How much discharge protection can a matched radio input carry?

A protection element guards an input against electrostatic discharge, but its capacitance loads the signal path. A larger element survives a larger current and is harder to match over a wide band. This guide turns that conflict into a ceiling on the human-body-model voltage. At each "Predict" line, cover what follows and write down your answer first.

PREMISES AND CONVENTIONS

1. In signal operation the input is a constant capacitance C, all of it from the protection element, in parallel with a constant resistance R > 0.

2. A lossless network of finitely many lumped, linear, time-invariant elements connects this load to a source of constant resistance R₀ > 0. The reflection coefficient Γ at the source side satisfies |Γ| ≤ G, with 0 < G < 1, throughout a band of width B. B is in hertz; ω = 2πf is the angular frequency.

3. The human-body model is a capacitor C_H, charged to V and discharged through R_H = 1500 Ω. The voltage across the conducting protection element is set to zero. The matching network neither diverts the discharge current nor changes its peak.

4. The element fails when the peak current exceeds sC, where s is a constant current per unit capacitance.

Signals vary as e^(pt), with p = σ + iω and i² = −1. A star denotes the complex conjugate, and ln is the natural logarithm.

STEP 1. MOVE THE QUESTION TO THE LOAD SIDE

We need to know how C restricts Γ, but Γ is measured at the far side of an unknown network.

Predict: can the reflection be studied from the side of R instead?

Yes. Count C as part of the lossless network. What remains is a lossless two-port between the resistances R₀ and R. With these as reference resistances, its scattering matrix S is unitary at p = iω. The first row and the second column then give

|S₁₁|² + |S₁₂|² = 1 and |S₁₂|² + |S₂₂|² = 1.

Hence |S₁₁| = |S₂₂|. Here S₁₁ is Γ, and S₂₂ is the reflection Γ₂ seen from R. Looking back from R, one meets C in parallel with the admittance Y_N of the matching network terminated by R₀:

Y(p) = pC + Y_N(p),
Γ₂(p) = [1 − R Y(p)] / [1 + R Y(p)].

The network is passive, so Re Y ≥ 0 for Re p > 0. There |1 + RY| ≥ 1, and |Γ₂| ≤ 1. Thus Γ₂ has no pole in the right half-plane. Being rational and bounded there, it has none on the imaginary axis either.

STEP 2. LOOK AT VERY HIGH FREQUENCY

Predict: what does Γ₂ approach as |p| → ∞, and which element sets the approach?

The capacitance acts as a short circuit, so Γ₂ → −1. For the rate, use the fact that a rational positive-real admittance behaves at infinity as

Y_N = cp + y₀ + O(1/p), with c ≥ 0.

Therefore 1/(RY) = 1/[R(C + c)p] + O(1/p²). Since −Γ₂ = [1 − 1/(RY)] / [1 + 1/(RY)],

ln[1/(−Γ₂)] = 2/[R(C + c)p] + O(1/p²).

The network can add to the capacitance seen at infinity, through c, but cannot subtract from it.

STEP 3. REMOVE THE ZEROS

We want to integrate this logarithm around the right half-plane.

Predict: what could spoil the integration?

A zero of Γ₂ makes the logarithm singular. Let p_k be the zeros with Re p_k > 0, repeated according to multiplicity, and define

F(p) = −Γ₂(p) ∏_k (p + p_k*)/(p − p_k).

Each factor cancels one zero and has modulus 1 at p = iω, because iω + p_k* = −(iω − p_k)*. So |F(iω)| = |Γ₂(iω)| = |Γ(ω)|, and F has neither zeros nor poles in the open right half-plane.

At large |p| each factor contributes ln[(p + p_k*)/(p − p_k)] = 2 Re p_k/p + O(1/p²). On the branch of the logarithm that vanishes at infinity,

ln(1/F) = A/p + O(1/p²),
A = 2/[R(C + c)] − 2 Σ_k Re p_k.

STEP 4. CLOSE THE CONTOUR

Go up the imaginary axis from −iΩ to iΩ and return along the semicircle of radius Ω in the right half-plane. Any zeros on the axis are bypassed by small semicircles of radius ε; their contributions vanish as ε ln ε when ε → 0. By Cauchy's theorem the whole integral is zero.

Predict: what does the large semicircle contribute as Ω → ∞?

On it dp/p = i dθ, and θ runs from π/2 to −π/2. The term A/p gives −iπA, while the O(1/p²) remainder gives zero in the limit. The axis must therefore supply +iπA:

i ∫ ln[1/F(iω)] dω = iπA, with ω from −∞ to ∞.

Divide by i and take real parts. Since |Γ| is even in ω, half of the area lies at positive frequency:

∫₀^∞ ln(1/|Γ|) dω = πA/2 = π/[R(C + c)] − π Σ_k Re p_k.

Both c and the sum are nonnegative, so

∫₀^∞ ln(1/|Γ|) dω ≤ π/(RC).

This is the Bode-Fano limit for a parallel RC load.

Quick check: connect the load directly to a source with R₀ = 2R. Then Y_N = 1/(2R), and Γ₂ = (1/2 − pRC)/(3/2 + pRC) has a zero at p = 1/(2RC). The formula predicts an area π/(RC) − π/(2RC) = π/(2RC). Direct integration of ln(1/|Γ|) gives the same area.

STEP 5. SPEND THE AREA ON THE BAND

Predict: how much area does the specification require?

Inside the band ln(1/|Γ|) ≥ ln(1/G), and the band is 2πB wide in ω. Outside it |Γ| ≤ 1, so the integrand is nonnegative and cannot repay any area. Hence

2πB ln(1/G) ≤ π/(RC),

C ≤ 1/[2RB ln(1/G)].

The centre frequency has dropped out; the width of the band remains.

STEP 6. TURN CAPACITANCE INTO VOLTAGE

With zero voltage across the protection element, the capacitor voltage v obeys −C_H dv/dt = v/R_H and v(0) = V. The discharge current is

I(t) = (V/R_H) e^(−t/(R_H C_H)).

Its peak is V/R_H, at t = 0.

Predict: what is the highest voltage the element survives?

Survival requires V/R_H ≤ sC, so V_max = R_H sC. Insert the largest C allowed by Step 5:

V_max ≤ R_H s / [2RB ln(1/G)].

This is the ceiling. Under the stated premises, doubling the bandwidth halves it. So does replacing G by G², because ln(1/G²) = 2 ln(1/G).

STEP 7. CAN A FINITE NETWORK REACH IT?

Predict: what would |Γ| have to be outside the band?

Equality would leave no area outside the band, so |Γ| would equal 1 there. But |Γ|² is a rational function of ω. If it equals 1 on an interval, it equals 1 at every frequency, which contradicts |Γ| ≤ G < 1 in the band. Every network allowed by premise 2 therefore stays strictly below the ceiling.

NUMERICAL ILLUSTRATION: A 60 GHz RADIO INPUT

Take a model input with B = 7 GHz centred on 60 GHz, so the band runs from 56.5 to 63.5 GHz. The specification is G = 0.3. Two model parameters are assumed: a parallel resistance R = 500 Ω and a failure current per unit capacitance s = 10 A/pF.

Predict: which quantity should be calculated first?

The matching condition fixes the capacitance budget:

C ≤ 1/[2RB ln(1/G)] = 0.119 pF.

The largest failure current within that budget is sC = 1.19 A. Multiplication by R_H gives

V_max ≤ 1780 V.

For this model input, a human-body-model target above 1780 V is incompatible with the specified match under the stated premises.

A looser match raises the ceiling, and a wider band lowers it at every G. The curves give the ceiling on V_max against the largest in-band reflection G for three bandwidths B, with R = 500 Ω, s = 10 A/pF and R_H = 1500 Ω held fixed. The vertical line marks the specification G = 0.3.

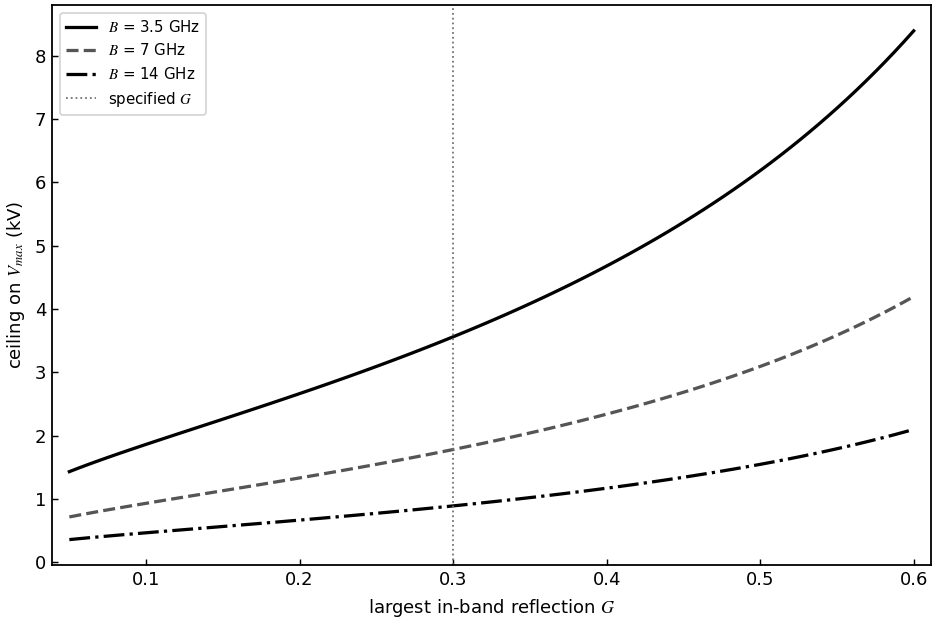

